\section*{Localised orbitals by two-orbital rotations}

\textbf{Lecturer.} Take a closed-shell determinant built from $n$ real, orthonormal, doubly occupied orbitals $\varphi_1,\dots,\varphi_n$, and work in atomic units. Choose a real kernel with $g(\mathbf r_1,\mathbf r_2)=g(\mathbf r_2,\mathbf r_1)$ and define
\begin{equation}
(f_1|f_2)=\iint f_1(\mathbf r_1)\,g(\mathbf r_1,\mathbf r_2)\,f_2(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\end{equation}
We assume that these integrals are finite for all products of our orbitals. The bracket is then bilinear and symmetric. Inside it, $ij$ stands for the product $\varphi_i\varphi_j$. Localised orbitals are defined as the real orthonormal combinations of the occupied orbitals that maximise
\begin{equation}
D=\sum_{i=1}^{n}(ii|ii).
\end{equation}

\textbf{Student.} That is a quartic function of the mixing coefficients, with orthonormality constraints on top. Why should I expect a maximum in closed form?

\textbf{Lecturer.} Because for two orbitals the constraints leave a single angle. Call the pair $s$ and $t$, hold the other orbitals fixed, and fix the sense of rotation by
\begin{equation}\label{eq:rot}
s'=s\cos\gamma+t\sin\gamma,\qquad t'=-s\sin\gamma+t\cos\gamma .
\end{equation}

\subsection*{Problem 1. What the rotation changes}

Show that the rotation \eqref{eq:rot} leaves the determinant unchanged, and find how the products $s^2$, $t^2$ and $st$ transform.

\paragraph{Solution.}

\textbf{Student.} I object already. If you change the orbitals, don't you change the wave function?

\textbf{Lecturer.} The transformation is orthogonal, so the new orbitals are orthonormal. A Slater determinant is multiplied by the determinant of the transformation applied to its spin orbitals. That factor is $\cos^2\gamma+\sin^2\gamma=1$ for each spin, so the wave function and its expectation values are unchanged.

\textbf{Student.} Then how can $D$ change?

\textbf{Lecturer.} It is assembled from the individual orbital densities, and those do change. Introduce
\begin{equation}
p=\tfrac12(s^2+t^2),\qquad d=\tfrac12(s^2-t^2),\qquad q=st .
\end{equation}
Multiplying out \eqref{eq:rot} and using the double-angle formulas gives
\begin{equation}\label{eq:prod}
s'^2=p+u,\qquad t'^2=p-u,\qquad s't'=v,
\end{equation}
where
\begin{equation}\label{eq:uv}
u=d\cos2\gamma+q\sin2\gamma,\qquad v=-d\sin2\gamma+q\cos2\gamma .
\end{equation}
The mean density $p$ stays fixed, while the pair $(d,q)$ rotates through $2\gamma$.

\subsection*{Problem 2. The dependence on the angle}

Express $D(\gamma)$ through its starting value $D_0=D(0)$ and integrals over the unrotated pair.

\paragraph{Solution.}

\textbf{Student.} A quartic in $\cos\gamma$ and $\sin\gamma$ can contain both $2\gamma$ and $4\gamma$. With two harmonics you will not get a single angle out.

\textbf{Lecturer.} The terms in $2\gamma$ are the cross terms $(p|u)$, and they cancel between the two orbitals:
\begin{equation}\label{eq:pair}
(p+u|p+u)+(p-u|p-u)=2(p|p)+2(u|u).
\end{equation}
The other orbitals contribute a constant, and $u=d$ at $\gamma=0$. Hence $D(\gamma)-D_0=2(u|u)-2(d|d)$. Insert \eqref{eq:uv} and use the double-angle formulas once more:
\begin{equation}
2(u|u)=(d|d)+(q|q)-\big[(q|q)-(d|d)\big]\cos4\gamma+2(d|q)\sin4\gamma .
\end{equation}
Name the two coefficients $A=(q|q)-(d|d)$ and $B=2(d|q)$. In terms of the orbitals, with $ss-tt$ standing for $s^2-t^2$,
\begin{equation}\label{eq:AB}
A=(st|st)-\tfrac14(ss-tt|ss-tt),\qquad B=(st|ss-tt).
\end{equation}
Subtracting $2(d|d)$ leaves
\begin{equation}\label{eq:Dg}
D(\gamma)=D_0+A-A\cos4\gamma+B\sin4\gamma .
\end{equation}

\textbf{Student.} You treated the bracket as a scalar product. Doesn't that need $(f|f)>0$?

\textbf{Lecturer.} The steps used bilinearity and symmetry, and no inequality. Equation \eqref{eq:Dg} therefore holds for a kernel of either sign.

\subsection*{Problem 3. The best angle}

Find the angle that maximises $D(\gamma)$ and the gain that it brings.

\paragraph{Solution.}

\textbf{Student.} I set the derivative to zero and get $\tan4\gamma=-B/A$. Done.

\textbf{Lecturer.} Your equation is satisfied by the minima as well as the maxima. To separate them, put $W=\sqrt{A^2+B^2}$. If $W=0$, then $D$ does not depend on $\gamma$. Otherwise define $\alpha$ in $-\pi/4<\alpha\le\pi/4$ by the two conditions
\begin{equation}\label{eq:alpha}
\cos4\alpha=-\frac{A}{\sqrt{A^2+B^2}},\qquad \sin4\alpha=\frac{B}{\sqrt{A^2+B^2}} .
\end{equation}
The addition theorem for the cosine turns \eqref{eq:Dg} into
\begin{equation}\label{eq:main}
D(\gamma)=D_0+A+\sqrt{A^2+B^2}\,\cos4(\gamma-\alpha).
\end{equation}
The maximum lies at $\gamma=\alpha$, the minima lie at $\alpha\pm\pi/4$, and the gain is
\begin{equation}
D(\alpha)-D_0=A+W\ge0 .
\end{equation}
For $B\ne0$ the conditions \eqref{eq:alpha} are solved by
\begin{equation}\label{eq:acos}
\alpha=\tfrac14\,\mathrm{sgn}(B)\arccos(-A/W).
\end{equation}
For $B=0$ they give $\alpha=0$ if $A<0$ and $\alpha=\pi/4$ if $A>0$.

\textbf{Student.} There is another maximum at $\alpha+\pi/2$. Have you lost a solution?

\textbf{Lecturer.} Adding $\pi/2$ to the angle turns $(s',t')$ into $(t',-s')$. Those are the same orbitals with the labels exchanged and one sign reversed.

\textbf{Student.} The slope at $\gamma=0$ is $4B$. Surely I can stop when $B$ vanishes?

\textbf{Lecturer.} Let $s$ be even and $t$ odd under a reflection that leaves $g$ unchanged. Then $st$ is odd and $s^2-t^2$ is even, so $B=0$ by symmetry. If $A>0$ you are standing at a minimum, and the combinations $(t\pm s)/\sqrt2$ gain twice $A$. A pair admits no gain precisely when $B=0$ and $A\le0$.

\textbf{Student.} And with more than two orbitals?

\textbf{Lecturer.} Apply the rotation to one pair after another. No step lowers $D$, and $D$ is bounded because the entries of an orthogonal matrix are bounded, so the values of $D$ converge. Each step maximises over one pair with the others held fixed. For $n=2$ one step reaches the global maximum, since a real orthogonal transformation of two orbitals is a rotation, possibly followed by a change of sign that does not affect $D$.

\subsection*{Problem 4. Why a large $D$ lowers $J$ and $K$}

With $J_{ij}=(ii|jj)$ and $K_{ij}=(ij|ij)$, find how the interactions between different orbitals change when $D$ changes by $\Delta D$.

\paragraph{Solution.}

\textbf{Student.} Your $D$ contains each orbital with itself. I don't see that it says anything about the interaction between two orbitals.

\textbf{Lecturer.} By \eqref{eq:prod}, the rotated pair has $J_{s't'}=(p|p)-(u|u)$ and $K_{s't'}=(v|v)$. By \eqref{eq:uv}, the sum $(u|u)+(v|v)=(d|d)+(q|q)$ is independent of the angle. Since \eqref{eq:pair} makes the change in $(u|u)$ equal to $\Delta D/2$,
\begin{equation}\label{eq:JK}
\Delta J_{st}=\Delta K_{st}=-\tfrac12\Delta D .
\end{equation}
For a third orbital $k$, the sum $J_{sk}+J_{tk}=2(p|kk)$ is fixed. The products $sk$ and $tk$ rotate like $s$ and $t$, so $K_{sk}+K_{tk}$ is fixed too. Maximising $D$ thus minimises both $\sum_{i<j}J_{ij}$ and $\sum_{i<j}K_{ij}$.

\textbf{Student.} With the Coulomb kernel you have just lowered the repulsion between the orbitals. Yet Problem 1 says that the energy cannot change.

\textbf{Lecturer.} Write out the electronic energy for two doubly occupied orbitals, with $h$ the one-electron Hamiltonian and $g=1/r_{12}$, where $r_{12}=|\mathbf r_1-\mathbf r_2|$:
\begin{equation}\label{eq:E}
E=2(h_{ss}+h_{tt})+D+2(2J_{st}-K_{st}).
\end{equation}
The trace $h_{ss}+h_{tt}$ is invariant, and the remaining terms change by $\Delta D-2\Delta D+\Delta D=0$.

\subsection*{Problem 5. Three kernels, three criteria}

Interpret $D$ for $g=1/r_{12}$, $g=\delta(\mathbf r_1-\mathbf r_2)$ and $g=-r_{12}^2$, and simplify $A$ and $B$ for the last two.

\paragraph{Solution.}

\textbf{Lecturer.} For $g=1/r_{12}$, $D$ is the sum of the Coulomb self-repulsions of the orbital densities. Maximising it is the Edmiston--Ruedenberg (ER) criterion, and by \eqref{eq:JK} it minimises the exchange integral of the pair.

For the three-dimensional delta function, $D=\sum_i\int\varphi_i^4\,d^3r$ and $J_{st}=K_{st}=\int s^2t^2\,d^3r$. Maximising $D$ minimises the overlap of the densities, which is the von Niessen criterion. Equation \eqref{eq:AB} becomes
\begin{equation}
A=\tfrac14\int(6s^2t^2-s^4-t^4)\,d^3r,\qquad B=\int st\,(s^2-t^2)\,d^3r .
\end{equation}

\textbf{Student.} The third kernel grows in magnitude with distance. How can that be a measure of compactness?

\textbf{Lecturer.} Its minus sign penalises distance. Give each function $f_k$ a charge $Q_k=\int f_k\,d^3r$, a first moment $\mathbf m_k=\int\mathbf r f_k\,d^3r$ and a second moment $M_k=\int r^2f_k\,d^3r$. Expanding $r_{12}^2=r_1^2+r_2^2-2\,\mathbf r_1\cdot\mathbf r_2$ gives
\begin{equation}\label{eq:mom}
(f_1|f_2)=2(\mathbf m_1\cdot\mathbf m_2)-M_1Q_2-Q_1M_2 .
\end{equation}
An orbital density has unit charge. With $\mathbf r_{ij}=\int\varphi_i\,\mathbf r\,\varphi_j\,d^3r$, we obtain
\begin{equation}
D=-2\sum_i\left(\langle r^2\rangle_i-|\mathbf r_{ii}|^2\right).
\end{equation}
Maximising $D$ minimises the sum of the spatial variances of the orbitals, which is the Boys criterion. Orthonormality makes the charges of $d$ and $q$ zero, so the second moments drop out of $A$ and $B$:
\begin{equation}\label{eq:boys}
A=2|\mathbf r_{st}|^2-\tfrac12|\mathbf r_{ss}-\mathbf r_{tt}|^2,\qquad B=2\,\mathbf r_{st}\cdot(\mathbf r_{ss}-\mathbf r_{tt}).
\end{equation}

\textbf{Student.} Those are dipole integrals. Doesn't your angle now depend on the origin?

\textbf{Lecturer.} The first moment of a function with zero charge is independent of the origin, and $\mathbf r_{st}$ and $\mathbf r_{ss}-\mathbf r_{tt}$ are the first moments of $q$ and $2d$.

If both orbitals are symmetric about the $z$ axis, both vectors lie along it. Put $m=z_{st}$ and $w=(z_{ss}-z_{tt})/2$. Then $A=2(m^2-w^2)$, $B=4mw$ and $W=2(m^2+w^2)$, and for $w\ne0$ the conditions \eqref{eq:alpha} give
\begin{equation}\label{eq:axis}
\tan2\alpha=m/w .
\end{equation}
By \eqref{eq:uv}, $z_{s't'}=m\cos2\alpha-w\sin2\alpha=0$ at this angle. The Boys orbitals of such a pair diagonalise the coordinate $z$.

\subsection*{Problem 6. A model of LiH and its integrals}

Model the four electrons of the LiH molecule with two normalised Gaussians,
\begin{equation}
\chi_\mu=(2\zeta_\mu/\pi)^{3/4}\exp\left(-\zeta_\mu|\mathbf r-\mathbf R_\mu|^2\right),\qquad \mu=c,b .
\end{equation}
The lithium nucleus is at the origin, and the proton is on the $z$ axis at an assumed distance $R=3.0$ bohr. The core function $\chi_c$ is centred on lithium, with an assumed exponent $\zeta_c=2.0$ bohr$^{-2}$. The bond function $\chi_b$ has an assumed exponent $\zeta_b=0.2$ bohr$^{-2}$ and an assumed centre at $z=L=2.5$ bohr. All numerical results below belong to this model. Construct an orthonormal pair and its brackets for the three kernels.

\paragraph{Solution.}

\textbf{Student.} One function is on the core and one is in the bond. Aren't they localised already?

\textbf{Lecturer.} They are not orthogonal, so they do not meet our premise. With $\xi=\zeta_c\zeta_b/(\zeta_c+\zeta_b)$, their overlap is
\begin{equation}
S=\left(\frac{2\sqrt{\zeta_c\zeta_b}}{\zeta_c+\zeta_b}\right)^{3/2}e^{-\xi L^2}=0.1399.
\end{equation}
Take as the starting pair
\begin{equation}\label{eq:start}
s=\chi_c,\qquad t=\frac{\chi_b-S\chi_c}{N},\qquad N=\sqrt{1-S^2}.
\end{equation}
Every orbital product is a combination of $\rho_1=\chi_c^2$, $\rho_2=\chi_c\chi_b$ and $\rho_3=\chi_b^2$:
\begin{equation}\label{eq:expand}
ss=\rho_1,\qquad st=\frac{\rho_2-S\rho_1}{N},\qquad tt=\frac{S^2\rho_1-2S\rho_2+\rho_3}{N^2}.
\end{equation}
Completing the square shows that each $\rho_k$ is a Gaussian,
\begin{equation}
\rho_k=Q_k(\eta_k/\pi)^{3/2}\exp\left(-\eta_k|\mathbf r-z_k\mathbf e_z|^2\right).
\end{equation}
For $\rho_1$, $\rho_2$ and $\rho_3$ the charges $Q_k$ are $1,S,1$, the exponents $\eta_k$ are $2\zeta_c,\ \zeta_c+\zeta_b,\ 2\zeta_b$, and the centres $z_k$ are $0,\ \zeta_bL/(\zeta_c+\zeta_b),\ L$.

\textbf{Student.} That still leaves six-dimensional integrals.

\textbf{Lecturer.} All three kernels are functions of $\mathbf r_1-\mathbf r_2$. For two Gaussian distributions this difference is again Gaussian, and the variances add. Its exponent is therefore $\nu=\eta_k\eta_l/(\eta_k+\eta_l)$, and its centre lies at a distance $\ell=|z_k-z_l|$ from the origin. By Gauss's law, a unit Gaussian charge of exponent $\nu$ has at distance $\ell$ the potential
\begin{equation}
V(\nu,\ell)=\frac{\mathrm{erf}(\sqrt\nu\,\ell)}{\ell},\qquad V(\nu,0)=2\sqrt{\nu/\pi}.
\end{equation}
The three kernels pick out the potential at the origin, the density at the origin and minus the mean square distance:
\begin{equation}\label{eq:G}
(\rho_k|\rho_l)=Q_kQ_l\times
\begin{cases}
V(\nu,\ell) & \text{ER},\\
(\nu/\pi)^{3/2}e^{-\nu\ell^2} & \text{von Niessen},\\
-\ell^2-3/(2\nu) & \text{Boys}.
\end{cases}
\end{equation}
Combining \eqref{eq:expand} with \eqref{eq:G} gives the six brackets we need.

\begin{center}
\begin{tabular}{lrrr}
 & ER (hartree) & von Niessen (bohr$^{-3}$) & Boys (bohr$^2$)\\
\hline
$(ss|ss)$ & $1.5958$ & $0.50795$ & $-0.7500$\\
$(tt|tt)$ & $0.5075$ & $0.01646$ & $-7.4440$\\
$(ss|tt)$ & $0.3740$ & $0.00301$ & $-10.5529$\\
$(st|st)$ & $0.0031$ & $0.00301$ & $0.0021$\\
$(st|ss)$ & $-0.0401$ & $-0.03190$ & $-0.0507$\\
$(st|tt)$ & $0.0037$ & $0.00009$ & $0.1126$
\end{tabular}
\end{center}

\subsection*{Problem 7. The canonical orbitals of the model}

Find the angle $\theta$ that turns the pair \eqref{eq:start} into the canonical orbitals, defined as those that diagonalise the Fock matrix in the space of $\chi_c$ and $\chi_b$.

\paragraph{Solution.}

\textbf{Student.} Don't we need a self-consistent iteration first?

\textbf{Lecturer.} Four electrons fill all four spin orbitals of this space, so the determinant, and with it the Fock operator, is already fixed. The one-electron integrals that belong to the three products $\rho_k$ are
\begin{equation}
h_k=T_k-Q_k\big[Z_{\mathrm{Li}}V(\eta_k,z_k)+Z_{\mathrm H}V(\eta_k,|R-z_k|)\big],
\end{equation}
with nuclear charges $Z_{\mathrm{Li}}=3$ and $Z_{\mathrm H}=1$. The kinetic integrals $\tfrac12\int\nabla\chi_\mu\cdot\nabla\chi_{\mu'}\,d^3r$ are
\begin{equation}
T_1=\tfrac32\zeta_c,\qquad T_2=S\xi(3-2\xi L^2),\qquad T_3=\tfrac32\zeta_b .
\end{equation}
The elements $h_{ss}$, $h_{st}$ and $h_{tt}$ follow from the $h_k$ with the coefficients of \eqref{eq:expand}. With Coulomb brackets, the closed-shell Fock matrix $F_{ij}=h_{ij}+\sum_k[2(ij|kk)-(ik|kj)]$, summed over the occupied orbitals, has the elements
\begin{equation}
\begin{aligned}
F_{ss}&=h_{ss}+(ss|ss)+2J_{st}-K_{st}=-1.7630,\\
F_{tt}&=h_{tt}+(tt|tt)+2J_{st}-K_{st}=-0.2185,\\
F_{st}&=h_{st}+(st|ss)+(st|tt)=-0.1723,
\end{aligned}
\end{equation}
in hartree. A symmetric matrix transforms like the products in \eqref{eq:prod}, so $F_{s't'}=F_{st}\cos2\gamma-\tfrac12(F_{ss}-F_{tt})\sin2\gamma$. This vanishes at
\begin{equation}
\theta=\tfrac12\arctan\frac{2F_{st}}{F_{ss}-F_{tt}}=6.29^\circ .
\end{equation}
The diagonal elements there are the orbital energies, $-1.782$ hartree for the core orbital $s'$ and $-0.200$ hartree for the bond orbital $t'$.

\subsection*{Problem 8. The localised core and bond orbitals of LiH}

Localise the pair by each criterion, and compare the results with the canonical orbitals.

\paragraph{Solution.}

\textbf{Student.} Your starting pair kept $\chi_c$ pure and put all the orthogonalisation into $t$. Won't that bias the answer?

\textbf{Lecturer.} Successive rotations add their angles. Starting from the canonical pair shifts the origin of $\gamma$ in \eqref{eq:main} by $\theta$, so $W$ stays the same, the best angle becomes $\alpha-\theta$, and the final orbitals are the same. The gain over the canonical pair is
\begin{equation}\label{eq:gain}
D(\alpha)-D(\theta)=W\big[1-\cos4(\alpha-\theta)\big].
\end{equation}
Insert the brackets of Problem 6 into \eqref{eq:AB}, \eqref{eq:acos} and \eqref{eq:gain}. In each column, $A$, $B$, $W$ and the gain have the unit of that column's brackets.

\begin{center}
\begin{tabular}{lrrr}
 & ER & von Niessen & Boys\\
\hline
$A$ & $-0.3357$ & $-0.1266$ & $-3.2259$\\
$B$ & $-0.0438$ & $-0.0320$ & $-0.1632$\\
$W$ & $0.3386$ & $0.1306$ & $3.2300$\\
$\alpha$ (degrees) & $-1.86$ & $-3.55$ & $-0.72$\\
$\alpha-\theta$ (degrees) & $-8.15$ & $-9.84$ & $-7.01$\\
$D(\alpha)-D(\theta)$ & $0.0533$ & $0.0296$ & $0.3796$
\end{tabular}
\end{center}

The Boys column can be checked by the dipole route. The first moment of $\rho_k$ along the axis is $Q_kz_k$, so \eqref{eq:expand} gives $m=0.0321$ bohr and $w=-1.2704$ bohr. Equation \eqref{eq:axis} then returns the same angle, $-0.72^\circ$.

\textbf{Student.} Angles don't tell me what the orbitals look like.

\textbf{Lecturer.} Substitute \eqref{eq:start} into \eqref{eq:rot}:
\begin{equation}
\begin{aligned}
s'&=\Big(\cos\gamma-\frac SN\sin\gamma\Big)\chi_c+\frac{\sin\gamma}{N}\,\chi_b,\\
t'&=-\Big(\sin\gamma+\frac SN\cos\gamma\Big)\chi_c+\frac{\cos\gamma}{N}\,\chi_b .
\end{aligned}
\end{equation}
By \eqref{eq:main} and \eqref{eq:JK}, the Coulomb exchange integral of the pair at any angle is
\begin{equation}
K(\gamma)=(st|st)-\tfrac12\big[A+W\cos4(\gamma-\alpha)\big],
\end{equation}
with all quantities on the right taken from the ER columns. The coefficients and $K$, the latter in hartree, are as follows.

\begin{center}
\begin{tabular}{lrrrrr}
 & core: $\chi_c$ & core: $\chi_b$ & bond: $\chi_c$ & bond: $\chi_b$ & $K$\\
\hline
canonical & $0.978$ & $0.111$ & $-0.250$ & $1.004$ & $0.02833$\\
ER & $1.004$ & $-0.033$ & $-0.109$ & $1.009$ & $0.00167$\\
von Niessen & $1.007$ & $-0.062$ & $-0.079$ & $1.008$ & $0.00285$\\
Boys & $1.002$ & $-0.013$ & $-0.129$ & $1.010$ & $0.00220$
\end{tabular}
\end{center}

\textbf{Student.} Each localised core orbital has a negative tail on the bond function. Wouldn't the pure Gaussian $\chi_c$ be better?

\textbf{Lecturer.} The criterion scores both orbitals together. At the pure Gaussian, $\gamma=0$, the slope $4B$ is negative for all three kernels, so a small negative rotation raises $D$. The rotation to $\gamma=\alpha$ gives the core its negative tail and also reduces the magnitude of the coefficient of $\chi_c$ in the bond orbital. Both cross coefficients, $\chi_b$ in the core and $\chi_c$ in the bond, end up smaller in magnitude than in the canonical pair.

\textbf{Student.} But the three criteria give three different answers. Which one is the molecule?

\textbf{Lecturer.} All four rows describe the same determinant, with the same density and the same energy \eqref{eq:E}. Each localised row maximises its own $D$. In this model the three angles span $2.82^\circ$, which is less than the smallest of the rotations from the canonical pair, $7.01^\circ$. The ER row has the smallest Coulomb exchange integral, as \eqref{eq:JK} requires. A single rotation of the canonical pair through $-8.15^\circ$ raises the summed self-repulsion by $0.0533$ hartree and lowers the core--bond exchange integral by half that amount, from $0.02833$ to $0.00167$ hartree.

The changes in $D$, $J$, $K$ and $E$ from their canonical values are plotted against $\gamma$ for the Coulomb kernel, with $\zeta_c=2.0$ bohr$^{-2}$, $\zeta_b=0.2$ bohr$^{-2}$, $L=2.5$ bohr and $R=3.0$ bohr held fixed. The canonical pair at $\theta=6.29^\circ$ already lies near the top of the sinusoid $D(\gamma)$, whose maximum is at $\alpha=-1.86^\circ$ and whose minima are at $\alpha\pm\pi/4$. The integrals $J$ and $K$ change by half as much in the opposite direction, so they are smallest where $D$ is largest, while the energy stays the same at every angle.

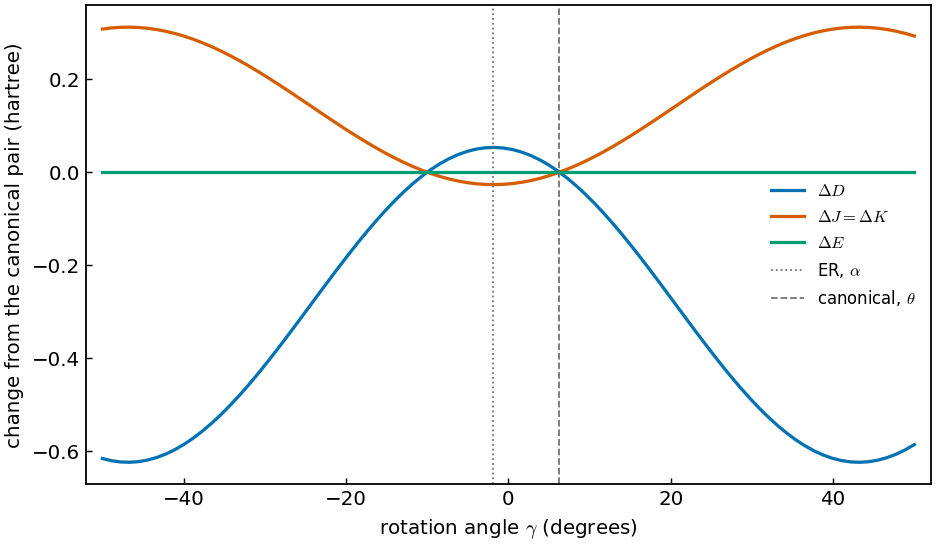

